# Clamping force and opening temperature of a non-conductive film joint

## 1. Premises and conventions

A bump and the surrounding adhesive fill the space between two plates. One bump with its share of adhesive is treated.

1. The plates are rigid and stay parallel. Bump and adhesive have the same height $h$ at locking.
2. Locking takes place at temperature $T_0$. At that instant bump and adhesive are both free of stress. Section 5 drops this condition for the bump.
3. After locking, the adhesive sticks to both plates and can carry tension normal to them. The bump is fixed to one plate and merely touches the other, so it can carry compression but no tension across the contact.
4. The plates exert no shear traction, and bump and adhesive exert no traction on each other's side walls. Each body is therefore in uniaxial stress along the height, and Young's modulus is the relevant stiffness.
5. Both bodies are linear elastic, with constant moduli $E_a, E_b$ and constant linear expansion coefficients $\alpha_a>\alpha_b$. Index $a$ is the adhesive, $b$ the bump. Strains are small, and terms of second order in them are dropped.
6. After locking, the cure shortens the stress-free adhesive by a linear strain $e_s\ge 0$. Shrinkage before locking does not enter, because $h$ is measured at locking.

If isotropic cure shrinkage is given as a volume fraction $e_v$, then $(1-e_s)^3=1-e_v$, and to first order $e_s=e_v/3$.

**Signs.** Strain is positive for lengthening, relative to $h$. Normal forces $N_a,N_b$ are positive in tension. The clamping force is $F=-N_b$, positive when the bump is compressed. An external force $P$ is positive when it pulls the plates apart.

**Stiffnesses.** With cross-sections $A_a,A_b$, define
$$K_a=E_aA_a,\qquad K_b=E_bA_b .$$
Each is a force per unit strain.

## 2. Force while the contact is closed

**Free strains.** Without stress, the two bodies would have the height strains
$$\varepsilon_a=\alpha_a(T-T_0)-e_s,\qquad \varepsilon_b=\alpha_b(T-T_0).$$

**Compatibility.** Rigid parallel plates and a closed contact give both bodies the same total strain $\varepsilon$.

**Elastic law.** Stress comes from the difference between total and free strain:
$$N_a=K_a(\varepsilon-\varepsilon_a),\qquad N_b=K_b(\varepsilon-\varepsilon_b).$$

**Equilibrium of a plate.**
$$N_a+N_b=P .$$

Insert $N_b=-F$, so that $N_a=P+F$. The elastic laws, solved for the common strain, read
$$\varepsilon=\varepsilon_a+\frac{P+F}{K_a},\qquad \varepsilon=\varepsilon_b-\frac{F}{K_b}.$$

Equate them and collect $F$:
$$F\left(\frac1{K_a}+\frac1{K_b}\right)=\varepsilon_b-\varepsilon_a-\frac{P}{K_a}.$$

The difference of free strains is the misfit
$$m(T)=\varepsilon_b-\varepsilon_a=e_s+(\alpha_a-\alpha_b)(T_0-T).$$

Hence
$$F=\frac{m(T)-P/K_a}{1/K_a+1/K_b}.$$

With no external load, $P=0$:
$$\boxed{F=\frac{e_s+(\alpha_a-\alpha_b)(T_0-T)}{\dfrac1{E_aA_a}+\dfrac1{E_bA_b}}}$$

The adhesive then carries the tension $N_a=F$, which balances the compression of the bump. The height $h$ has cancelled.

## 3. Opening of the contact

The closed solution is admissible if the bump is not in tension, $F\ge0$. Since the denominator is positive, this means
$$m(T)\ge \frac{P}{K_a}.$$

**Open state.** An open contact transmits no force, so $N_b=0$ and $N_a=P$. The plates follow the adhesive, with strain $\varepsilon_a+P/K_a$, while the bump has its free strain $\varepsilon_b$. The gap is
$$g=h\left(\varepsilon_a+\frac P{K_a}-\varepsilon_b\right)=h\left(\frac P{K_a}-m(T)\right).$$

A real gap needs $g>0$, that is $m(T)<P/K_a$. This is the complement of the closed condition, so each temperature has one admissible state.

Because $\alpha_a>\alpha_b$, the misfit $m$ falls as $T$ rises. The contact is closed up to the temperature at which $m=P/K_a$, and open above it:
$$T_{\rm open}(P)=T_0+\frac{e_s-P/K_a}{\alpha_a-\alpha_b}.$$

With no external load,
$$\boxed{T_{\rm open}=T_0+\frac{e_s}{\alpha_a-\alpha_b}}$$

## 4. Consequences

- At $P=0$, the opening temperature contains neither moduli nor areas. At opening both bodies are stress-free, and equality of their free heights fixes the temperature.
- Without shrinkage after locking, $e_s=0$, the unloaded contact opens at $T_0$ itself.
- Elimination of $e_s$ gives the force as a straight line through the opening point:
$$F=\frac{(\alpha_a-\alpha_b)(T_{\rm open}-T)}{1/K_a+1/K_b}.$$
- A pulling force $P>0$ lowers the opening temperature by $P/[K_a(\alpha_a-\alpha_b)]$. The bump stiffness is absent from this shift, because the bump carries no force at opening.

## 5. Locking under a bonding force

Now let the bump carry an elastic compressive force $P_0$ at locking, while the adhesive is still stress-free. The height $h$ is that of the compressed bump. Unloaded at $T_0$, the bump would lengthen by the strain $P_0/K_b$, so its free strain becomes
$$\varepsilon_b=\alpha_b(T-T_0)+\frac{P_0}{K_b}.$$

The steps of Section 2 are unchanged. After removal of the bonding force, $P=0$ and
$$F=\frac{e_s+(\alpha_a-\alpha_b)(T_0-T)+P_0/K_b}{1/K_a+1/K_b},\qquad
T_{\rm open}=T_0+\frac{e_s+P_0/K_b}{\alpha_a-\alpha_b}.$$

At $T=T_0$ and $e_s=0$, the force left after removal is
$$F=P_0\,\frac{K_a}{K_a+K_b}.$$
The remainder of $P_0$ is lost because the adhesive stretches when the plates are released.

## 6. Young's modulus of a gold bump

Assume that every grain of the bump has a $\langle111\rangle$ direction along the height. Uniaxial stress $\sigma$ along $\mathbf n=(1,1,1)/\sqrt3$ has all nine tensor components equal to $\sigma/3$ in the cubic axes.

The three equal normal stresses give equal normal strains
$$a=\frac{\sigma}{3(C_{11}+2C_{12})}.$$
Each shear stress gives the tensor shear strain
$$b=\frac{\sigma}{6C_{44}}.$$

The strain tensor is therefore $a\,\mathbf 1+b\,(3\,\mathbf n\mathbf n-\mathbf 1)$. Its axial component is $a+2b$, and it is $a-b$ in every lateral direction. Grains turned about the common axis thus deform alike and fit together without further stress. The modulus $E_b=\sigma/(a+2b)$ is
$$E_b=\frac{3}{\dfrac1{C_{44}}+\dfrac1{C_{11}+2C_{12}}}.$$

## 7. Illustration: gold bumps in unfilled epoxy

The joint is locked at 180 °C without elastic strain in the bump, then cooled to 25 °C with no external load. Square bumps of side 50 µm stand on a square grid of pitch 100 µm, and the epoxy fills the rest of each cell.

**Gold, compiled values.**

- $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa, $C_{44}=$ 42 GPa (room temperature; Blaschke)
- $\alpha_b=$ 14.2 ppm/K (293 K; Kaye and Laby Online, NPL)

They are assumed constant over the temperature range of the model.

**Epoxy, assumed model parameters.** $E_a=$ 3 GPa, $\alpha_a=$ 60 ppm/K, $e_s=$ 0.3 %, also constant over the range.

**Steps.**

| Quantity | Value |
|---|---|
| $E_b$ along $\langle111\rangle$ | 117 GPa |
| $A_b$ | 2500 µm² |
| $A_a$ | 7500 µm² |
| $K_a$ | 22.5 N |
| $K_b$ | 291 N |
| misfit $m$ at 25 °C | 1.01 % |

**Results of the model.**

- Clamping force at 25 °C: $F=$ 0.211 N per bump, a mean bump pressure $F/A_b$ of 84.4 MPa.
- Clamping force at 180 °C after the shrinkage: 0.0627 N per bump.
- Opening temperature without external load: 246 °C, which is 65.5 K above the locking temperature.

The straight line through the opening point, derived in Section 4, is plotted here for the gold–epoxy joint at $P=0$, with $e_s=$ 0.3 % and with $e_s=0$; the locking temperature of 180 °C, the bump geometry and the other material values are held fixed. Shrinkage raises the line without changing its slope, and so moves the opening point from the locking temperature to 246 °C. Above its opening point each joint has an open contact and the force stays at zero.

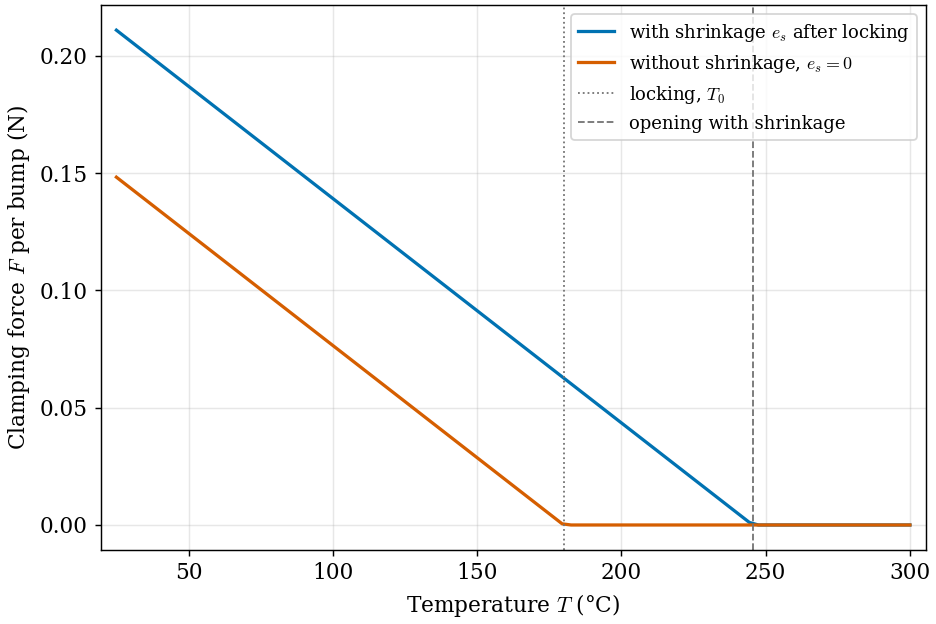

